Coincidence angle for sound passing through a thin wafer

The annotated statement: A lossless thin plate of bending stiffness D, density ρ_s and thickness h, with the same liquid on both sides, transmits a plane sound wave fully at sin θ = √(f_c/f), where f_c = (c²/2π) √(ρ_s h/D) and f > f_c.

[1] Beside “a plane sound wave”

Let x run along the plate and z along its normal, with the midplane at z = 0. Nothing depends on y. The angle θ is measured from the normal, c is the sound speed of the liquid and ρ_f its density. The frequency is f, with ω = 2πf, and every field carries the time factor exp(−iωt). The incident wave travels towards +z with

k = ω/c, k_x = k sin θ, k_z = k cos θ.

Premises for the liquid: it is at rest apart from the sound, has no viscosity and no loss, and obeys linear acoustics. Premises for the plate: it is unbounded in x and y, linear elastic and without loss.

Why the plate and both liquids share k_x: a shift by s along x leaves plate and liquids unchanged and multiplies the incident wave by exp(ik_x s). The equations are linear, so the response is multiplied by the same factor for every s. Hence every field varies as exp(ik_x x). The liquid behind the plate has the same c, so the transmitted wave leaves at the same θ.

[2] Beside “bending stiffness D”

Let the plate be a cubic crystal with its cube axes along x, y and z. A fibre at height z moves along x by u_x = −zψ, where ψ(x,t) is the rotation of the cross-section. Its strain is ε_xx = −z ∂ψ/∂x, and ε_yy = 0 because nothing depends on y. The normal stresses are

σ_xx = C11 ε_xx + C12 ε_zz,
σ_zz = C12 ε_xx + C11 ε_zz.

Plate theory sets σ_zz = 0 in this stress law. Then ε_zz = −(C12/C11) ε_xx, and

σ_xx = E′ ε_xx, E′ = C11 − C12²/C11.

The bending moment per unit width is

M = ∫ z σ_xx dz = −E′ (∂ψ/∂x) ∫ z² dz = −D ∂ψ/∂x,

with the integrals from −h/2 to h/2. Therefore D = E′h³/12.

[3] Beside “plate”: where its equation of motion comes from

Write m = ρ_s h for the mass per area, J = ρ_s h³/12 for the rotary inertia per area, and Q = ∫ σ_xz dz for the shear force per width. Let w(x,t) be the normal displacement, taken as common to both faces and to the mean over the thickness.

Momentum along x reads ∂σ_xx/∂x + ∂σ_xz/∂z = ρ_s ∂²u_x/∂t². Multiply by z and integrate over the thickness. Integration by parts turns the second term into a face term minus Q. The face term vanishes, since a liquid without viscosity exerts no shear traction. The right side becomes −J ∂²ψ/∂t². So

Q = −D ∂²ψ/∂x² + J ∂²ψ/∂t². (A)

Momentum along z, integrated over the thickness, gives

m ∂²w/∂t² = ∂Q/∂x + Δp, (B)

where Δp is the pressure on the incident face minus the pressure on the far face. The sign follows from σ_zz = −p at each face.

[4] Beside “thin”

The word stands for two premises. First, cross-sections stay normal to the midplane, so ψ = ∂w/∂x. Second, the rotary inertia J is dropped. Equations (A) and (B) then combine to

D ∂⁴w/∂x⁴ + m ∂²w/∂t² = Δp.

For w = W exp(i(k_x x − ωt)), four x-derivatives give k_x⁴ and two time derivatives give −ω², so

(D k_x⁴ − mω²) W = Δp.

The normal velocity has amplitude V = −iωW. Substituting W = iV/ω gives

Δp = −iXV, X = mω − D k_x⁴/ω.

X is real: a lossless plate has a purely reactive impedance. The mass term and the stiffness term enter with opposite signs, which is what allows X to vanish.

[5] Beside “transmits”

Refer the phase of each wave to the face that it touches. The pressure amplitudes are P for the incident wave, rP for the reflected one and tP for the transmitted one. In the liquid, ρ_f ∂v_z/∂t = −∂p/∂z. For a wave moving towards +z this is −iωρ_f v_z = −ik_z p, hence

v_z = p/Z, Z = ρ_f c/cos θ.

For the reflected wave the sign of k_z, and with it the sign of v_z, is reversed. Both faces move with V, so

V = (1 − r)P/Z and V = tP/Z.

Equating these gives r = 1 − t. The pressure difference is then

Δp = (1 + r − t)P = 2(1 − t)P.

Insert Δp = −iXV with V = tP/Z:

2(1 − t) = −iXt/Z, so t = 1/(1 − iX/(2Z)).

The power crossing unit area of a face is |p|²/(2Z) for a single travelling wave. Z is the same on both sides, so the transmitted fraction is

τ = |t|² = 1/(1 + X²/(4Z²)) = 1/(1 + (X cos θ/(2ρ_f c))²).

The result r = 1 − t also gives |r|² + |t|² = 1, as it must without loss.

[6] Beside “fully at sin θ = √(f_c/f)”

For θ < π/2, Z is finite, and τ = 1 holds if and only if X = 0. This requires D k_x⁴ = mω². With k_x = (ω/c) sin θ,

sin⁴θ = mc⁴/(Dω²), so sin²θ = (c²/ω) √(m/D).

Both sides of the last equation are positive, so no second sign arises. Writing ω = 2πf and m = ρ_s h gives

sin²θ = f_c/f, f_c = (c²/2π) √(ρ_s h/D).

In terms of f_c the reactance is

X = mω [1 − (f/f_c)² sin⁴θ].

The liquid density has dropped out of the angle. It remains in τ, through Z, and sets how fast transmission falls when X departs from zero.

[7] Beside “f > f_c”

If f < f_c, the bracket in X is positive at every angle, and there is no coincidence. If f = f_c, the condition gives θ = π/2. There k_z = 0, and the incident wave carries no power towards the plate, so this endpoint is not a transmission angle. If f > f_c, sin⁴θ rises steadily from 0 to 1 over the quarter turn, and X vanishes at exactly one angle between them.

[8] Beside the name “coincidence”

With Δp = 0, a free bending wave has wavenumber k₀, where k₀⁴ = mω²/D. Coincidence means k_x = k₀: the pressure pattern runs along the plate at the speed c/sin θ of the free bending wave.

The plate is driven at a free wavenumber, yet its amplitude stays finite. At X = 0 one has t = 1, r = 0 and V = P/Z. This is the normal velocity that the incident wave gives to the liquid itself. The pressures on the two faces are equal, so no net force drives the plate. Its inertia and its bending force balance each other.

[9] Beside “thin” once more: what replaces the formula when k₀h is not small

Keep J, and let the cross-section shear relative to the normal:

Q = S(∂w/∂x − ψ), S = κ C44 h.

The factor κ is fixed by thickness shear, a motion with w = 0 and no dependence on x. Equation (A) then gives ω² = S/J = 12κC44/(ρ_s h²). In elasticity theory the motion u_x ∝ sin(πz/h) leaves both faces free of shear stress and has ω² = π²C44/(ρ_s h²). Matching the two frequencies gives κ = π²/12.

For fields varying as exp(i(k_x x − ωt)), (A) reads Q = Bψ, with B = D k_x² − Jω². Eliminating ψ = Q/B from the shear law gives

Q = ik_x w B/(1 + B/S).

Equation (B) then keeps the form Δp = −iXV, with

X = mω − k_x² B/[ω(1 + B/S)].

The liquid side in [5] is unchanged, so full transmission again means X = 0. Now define

y = k_x²/k₀² = (f/f_c) sin²θ,
a = (k₀h)²/24,
b = aE′/(κC44).

From J = mh²/12 and mω² = Dk₀⁴ one finds Jω² = 2aDk₀². From D = E′h³/12 one finds Dk₀²/S = 2b. Hence B = Dk₀²(y − 2a) and B/S = 2b(y − 2a), so that

X = mω {1 − y(y − 2a)/[1 + 2b(y − 2a)]}.

Setting X = 0 gives y² − 2(a + b)y + 4ab − 1 = 0. The product of its roots is 4ab − 1. For 4ab < 1 one root is therefore negative and belongs to no real angle. The other gives

sin²θ = (f_c/f) [a + b + √(1 + (a − b)²)],

provided that the right side is below 1. As k₀h → 0, both a and b vanish, the bracket tends to 1, and the thin-plate result returns. The bracket exceeds 1 for every positive a and b, so shear and rotary inertia move the angle away from the normal.

[10] Beside the numbers: a 775 µm silicon wafer in water at 1 MHz

The wafer face is a cube face, and the plane of incidence contains a cube axis lying in that face. The compiled elastic constants of silicon (Oses 2018) are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. The model also uses an assumed wafer density of 2300 kg/m³, an assumed liquid sound speed of 1500 m/s and an assumed liquid density of 1000 kg/m³. The angles below are those of this model.

Stiffness and mass:
E′ = 141 GPa
D = 5.47 N m
m = 1.78 kg/m²

Thin-plate formula:
f_c = 204 kHz, which is below f
sin θ = √(f_c/f) = 0.452
θ = 26.9°

Check of thinness:
k₀h = 1.47

This exceeds 1, so the premise of small k₀h is not met, and the corrected formula of [9] is needed.

Formula with shear and rotary inertia:
a = 0.0898, b = 0.194, and 4ab = 0.0695 is below 1
a + b + √(1 + (a − b)²) = 1.29
sin θ = 0.513
θ = 30.9°

The corrected model thus transmits fully at 30.9°, which is 4.0° farther from the normal than the thin-plate angle. At the thin-plate angle itself it transmits the fraction τ = 0.39 of the incident power, less than half. At normal incidence, where y = 0 and X = mω, the fraction is τ = 0.067.

Shear and rotary inertia move the peak of full transmission away from the normal, and at the thin-plate angle the corrected curve is still well below its maximum. The curves give τ against θ in the two models, for the 775 µm wafer in water at a fixed frequency of 1 MHz.

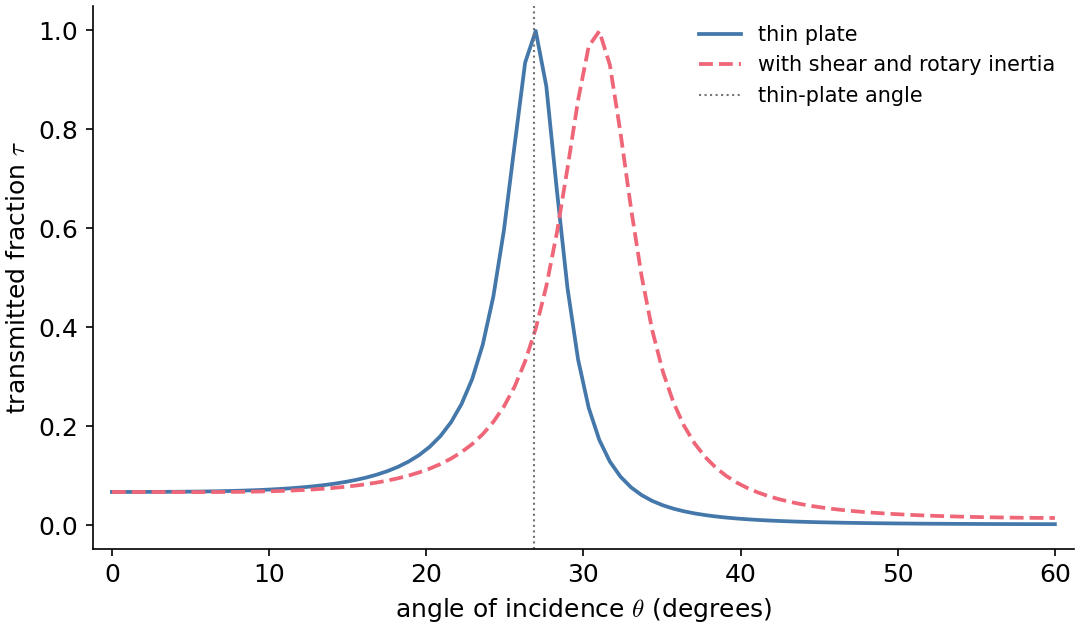

